Dear colleague,

The retention of your three-transistor gain cell ends when the storage transistor can no longer develop the required bitline signal within the read time. That point comes while the stored voltage is still above threshold. Below I derive the lowest readable voltage and the retention time that follows from it, and then put in numbers for a cell with an IGZO write transistor and silicon read devices.

## Premises and conventions

All voltages are measured from the grounded source of the storage transistor. Currents and capacitances are positive.

1. **Storage node.** The gate of the n-channel storage transistor sits at voltage $V$. The node has a total capacitance $C$ that does not depend on $V$. After the write wordline has returned to its off level, a stored "one" has $V=V_0$. From then on, $V$ changes through leakage alone, so coupling from the read lines to the node is excluded.
2. **Leakage.** A constant current $I_L>0$ leaves the node. It is the sum of all leakage paths, including the write transistor and the gate of the storage transistor.
3. **Storage transistor.** With overdrive $u=V-V_T$ and drain voltage $x\ge 0$, the current obeys the square law. For $u\le 0$ it is zero. For $u>0$ it is
$$I_D(u,x)=\begin{cases}B\,(ux-x^2/2), & 0\le x\le u,\\[2pt] \dfrac{B}{2}\,u^2, & x\ge u.\end{cases}\tag{1}$$
4. **Read path.** The bitline has capacitance $C_{BL}$, is precharged to $V_P$ and then left floating. The read switch joins it to the drain through a resistance $R\ge0$. The drain node stores no charge, so switch and transistor carry the same current at each instant. Unselected cells carry no current.
5. **Decision.** The read lasts a time $t_r$. A "one" is recognised if the bitline has dropped by at least $s$ at the end, with $0<s<V_P$. A stored "zero" stays at or below $V_T$, so by (1) it produces no drop.

The word "strong" for the read switch needs a definition, which follows once the required current is known.

## Two properties of the transistor current

Write $u_+$ for the larger of $u$ and 0. Both branches of (1), and the off state, are contained in
$$I_D(u,x)=\frac B2\left[u_+^2-\big((u-x)_+\big)^2\right].\tag{2}$$
For $0\le x\le u$ the bracket is $u^2-(u-x)^2=2ux-x^2$, which gives the first branch. For $x\ge u>0$ the second square vanishes, which gives the second branch. For $u\le0$ both squares vanish.

*An upper bound.* The second square in (2) is never negative, so
$$I_D(u,x)\le \frac B2u_+^2\quad\text{for every }x\ge0.\tag{3}$$

*Monotonicity.* In the first branch the derivatives are $\partial I_D/\partial u=Bx\ge0$ and $\partial I_D/\partial x=B(u-x)\ge0$. In the second they are $Bu>0$ and 0. The branches join continuously at $x=u$, and the current is zero for $u\le 0$. Hence $I_D$ never decreases when $u$ or $x$ increases.

## The lowest readable voltage

Let $v$ be the bitline voltage and $I$ the read current. Charge conservation on the floating bitline gives
$$C_{BL}\frac{dv}{dt}=-I,\qquad v(0)=V_P,\tag{4}$$
so the drop at the end of the read is
$$V_P-v(t_r)=\frac1{C_{BL}}\int_0^{t_r}I\,dt.\tag{5}$$
A drop $s$ therefore needs the mean current
$$I_m=\frac{C_{BL}\,s}{t_r}.\tag{6}$$
In saturation at constant gate voltage the current is constant and equal to $(B/2)u^2$. Setting this equal to $I_m$ and taking the positive root gives
$$u_m=\sqrt{\frac{2C_{BL}\,s}{B\,t_r}},\qquad V_m=V_T+u_m.\tag{7}$$

This equality assumes saturation. To make $V_m$ a true boundary between success and failure, I have to show that every lower voltage fails and that every higher voltage succeeds, even if the transistor leaves saturation at the higher voltage. The second part needs the promised definition. The switch is called strong if
$$V_P-s-R\,I_m\ \ge\ u_m.\tag{8}$$
In words, with the bitline already lowered by $s$ and the current $I_m$ flowing, the drain still lies at or above the saturation edge of a transistor with overdrive $u_m$. A vanishing resistance is not required.

First, the drain voltage is well defined. It solves $x+R\,I_D(u,x)=v$. The left side is continuous, strictly increasing in $x$ and zero at $x=0$, so for each $v\ge0$ there is one solution, and it lies between 0 and $v$.

**Below $V_m$ the read fails.** Suppose $V<V_m$ during the read, apart possibly from its first instant. Then $u_+<u_m$, and (3) gives
$$I\le\frac B2u_+^2<\frac B2u_m^2=I_m .$$
By (5) the drop is smaller than $I_mt_r/C_{BL}=s$. This part does not use (8).

**At or above $V_m$ the read succeeds.** Suppose $V\ge V_m$ throughout the read, and suppose that the drop nevertheless stayed below $s$ until the end. Then $v>V_P-s$ at all times. If the current were smaller than $I_m$ at some instant, the drain voltage at that instant would satisfy
$$x=v-RI>V_P-s-RI_m\ge u_m .$$
Monotonicity in $u$, together with saturation at overdrive $u_m$, would then give
$$I=I_D(u,x)\ge I_D(u_m,x)=\frac B2u_m^2=I_m,$$
which contradicts $I<I_m$. So $I\ge I_m$ at all times, and (5) gives a drop of at least $s$. This contradicts the supposition that the drop stayed below $s$. The read therefore succeeds.

Under premises 1 to 5 and condition (8), a constant stored voltage is thus readable in the time $t_r$ if and only if $V\ge V_m$. The success argument also covers a gate voltage that varies during the read, which the next section uses.

## From voltage to retention

Charge conservation on the storage node reads
$$C\frac{dV}{dt}=-I_L,\qquad V(0)=V_0,$$
with the solution $V(t)=V_0-I_Lt/C$. For $V_0>V_m$ the node reaches $V_m$ at the age
$$\boxed{\,t_{\rm ret}=\frac{C\,(V_0-V_m)}{I_L}=\frac{C}{I_L}\left[V_0-V_T-\sqrt{\frac{2C_{BL}\,s}{B\,t_r}}\,\right]}\tag{9}$$
For $V_0\le V_m$ there is no usable retention.

The node also leaks during the read. The two parts of the proof settle what this does:

- If the read ends no later than $t_{\rm ret}$, then $V\ge V_m$ throughout, and the read succeeds.
- If the read starts at or after $t_{\rm ret}$, then $V<V_m$ after its first instant, and the read fails.

For $t_{\rm ret}\ge t_r$, every start up to $t_{\rm ret}-t_r$ is therefore safe, and every start from $t_{\rm ret}$ onward is lost. The boundary for the starting time is located by (9) to within one read time.

The signal itself shows the same thing. Let $\delta=I_Lt_r/(Cu_m)$ be the droop during one read, divided by $u_m$, and let the transistor stay saturated. A read that ends at $t_{\rm ret}$ has overdrive $u_m[1+\delta(1-t/t_r)]$, with $t$ counted from the start of the read. Integration of its square gives the drop
$$s\left(1+\delta+\frac{\delta^2}{3}\right).$$
A read that starts at $t_{\rm ret}$ has overdrive $u_m(1-\delta t/t_r)$. For $\delta\le1$ its drop is
$$s\left(1-\delta+\frac{\delta^2}{3}\right).$$
The first exceeds $s$ and the second falls short of it.

If your leakage depends on voltage, replace the constant by a positive function $I_L(V)$. Separating variables gives
$$t_{\rm ret}=\int_{V_m}^{V_0}\frac{C\,dV}{I_L(V)}\ \ge\ \frac{C\,(V_0-V_m)}{I_{\max}},$$
where $I_{\max}$ is the largest leakage between $V_m$ and $V_0$. Formula (9) with $I_{\max}$ in place of $I_L$ is then a lower bound. For example, the ohmic law $I_L(V)=I_{\max}V/V_0$ gives $t_{\rm ret}=(CV_0/I_{\max})\ln(V_0/V_m)$.

## What read speed costs

Let $u_0=V_0-V_T>0$ be the overdrive just after writing. Two times summarise the cell:
$$T_0=\frac{C\,u_0}{I_L},\qquad t_1=\frac{2C_{BL}\,s}{B\,u_0^2}.\tag{10}$$
The first is the age at which the node reaches threshold. The second is the read time at which $u_m=u_0$, so that a freshly written cell is just readable. From (7), $u_m/u_0=\sqrt{t_1/t_r}$, and (9) becomes
$$t_{\rm ret}=T_0\left(1-\sqrt{\frac{t_1}{t_r}}\right),\qquad t_r\ge t_1.\tag{11}$$
Both $u_m$ and $I_m$ decrease as $t_r$ grows. If (8) holds at $t_r=t_1$, that is, if
$$V_P-s\ \ge\ u_0+\frac{RB}{2}u_0^2,\tag{12}$$
then it holds over the whole range of (11).

Differentiation gives the retention gained per unit of added read time:
$$\frac{dt_{\rm ret}}{dt_r}=\frac{C\,u_m}{2I_Lt_r}>0,\qquad \frac{d^2t_{\rm ret}}{dt_r^2}=-\frac{3C\,u_m}{4I_Lt_r^2}<0.\tag{13}$$
Slower reading lengthens retention, with diminishing returns. As $t_r\to\infty$ the retention tends to $T_0$.

For small parameter changes at fixed $C$ and $I_L$, the square root in (7) contributes a factor 1/2 to each relative change:
$$\delta t_{\rm ret}=\frac C{I_L}\left[\delta V_0-\delta V_T-\frac{u_m}{2}\left(\frac{\delta C_{BL}}{C_{BL}}+\frac{\delta s}{s}-\frac{\delta B}{B}-\frac{\delta t_r}{t_r}\right)\right].\tag{14}$$
The dependence on $V_T$ is linear in (9) itself. A cell whose threshold is higher by $\Delta$ loses the retention $C\Delta/I_L$, as long as some retention remains.

## A test on your bench

Equation (11) predicts a straight line when you plot retention against $q=t_r^{-1/2}$:
$$t_{\rm ret}=T_0-T_0\sqrt{t_1}\;q .$$
Two points $(q_a,\tau_a)$ and $(q_b,\tau_b)$ with $q_a\ne q_b$, taken at the same $V_0$, $V_P$ and $s$, fix both parameters. Eliminating the slope and then the intercept gives
$$T_0=\frac{\tau_aq_b-\tau_bq_a}{q_b-q_a},\qquad \sqrt{t_1}=\frac{\tau_a-\tau_b}{\tau_aq_b-\tau_bq_a}.\tag{15}$$
A third read time tests the model, since no free parameter is left. The intercept contains the storage node through $C/I_L$, and $t_1$ contains the read path through $C_{BL}s/B$. The measurement therefore separates a change in leakage from a change in read strength: at fixed $u_0$, the first moves $T_0$ and leaves $t_1$ alone, and the second does the reverse.

## Numerical illustration: IGZO write, silicon read

Consider a model cell with an IGZO write transistor, a silicon storage transistor and a silicon read switch. The read time is 2 ns. The operating voltages are chosen conditions, and the device parameters are assumed round values, so the results belong to this model cell.

| Quantity | Value | Status |
|---|---:|---|
| Written voltage $V_0$ | 1.0 V | chosen |
| Bitline precharge $V_P$ | 1.0 V | chosen |
| Required signal $s$ | 0.1 V | chosen |
| Threshold $V_T$ | 0.4 V | assumed |
| Transistor factor $B$ | 100 µA/V² | assumed |
| Bitline capacitance $C_{BL}$ | 40 fF | assumed |
| Storage capacitance $C$ | 1 fF | assumed |
| Total leakage $I_L$ | 10⁻¹⁷ A | assumed |
| Switch resistance $R$ | 10 kΩ | assumed |

By (6) the read needs a mean current $I_m$ of 2 µA. By (7) this corresponds to an overdrive $u_m$ of 0.200 V, so the lowest readable voltage is $V_m$ = 0.600 V.

The switch is strong in the sense of (8). With the bitline lowered by $s$ and $I_m$ flowing, the drain stands at 0.880 V, which is above $u_m$. Condition (12) holds as well, so (11) applies down to $t_1$.

The usable voltage range $V_0-V_m$ is 0.400 V, and (9) gives

$t_{\rm ret}$ = 40 s.

The node would take $T_0$ = 60 s to reach threshold. The read-speed requirement leaves a fraction 0.667 of that time. The shortest read of a freshly written cell is $t_1$ = 0.222 ns. At the chosen read time, (13) gives a local gain of 5 s of retention per nanosecond of added read time. A threshold higher by 10 mV costs 1 s. The relative droop during one read is $\delta$ = 1.00 × 10⁻¹⁰, so the leakage within the read shifts the signal at the boundary by about this fraction of $s$.

Compared with the time $T_0$ that the node takes to reach threshold, the retention $t_{\rm ret}$ from (9) is shorter at every read time plotted, with all other values held as in the table. It climbs steeply just above $t_1$ and then flattens, so that beyond the chosen read time of 2 ns each added nanosecond closes less of the remaining gap to $T_0$.

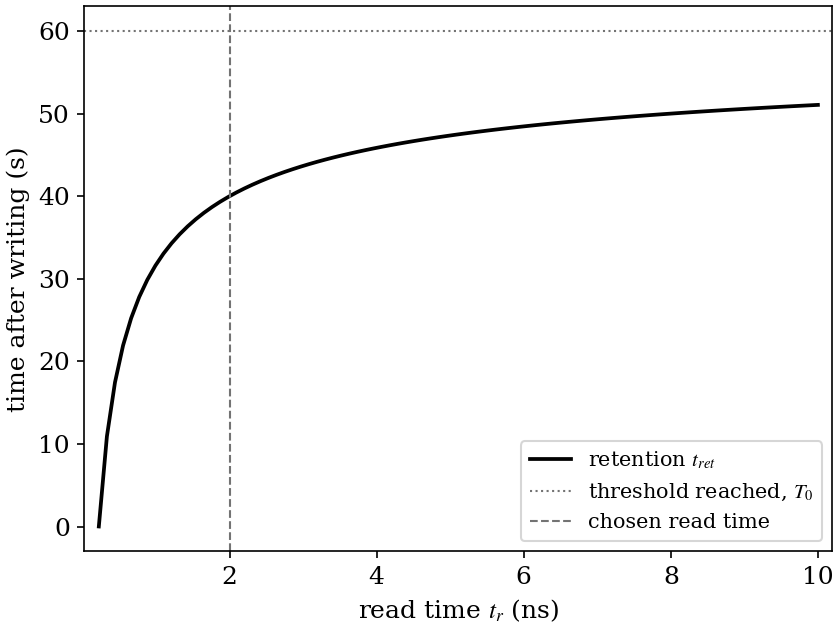

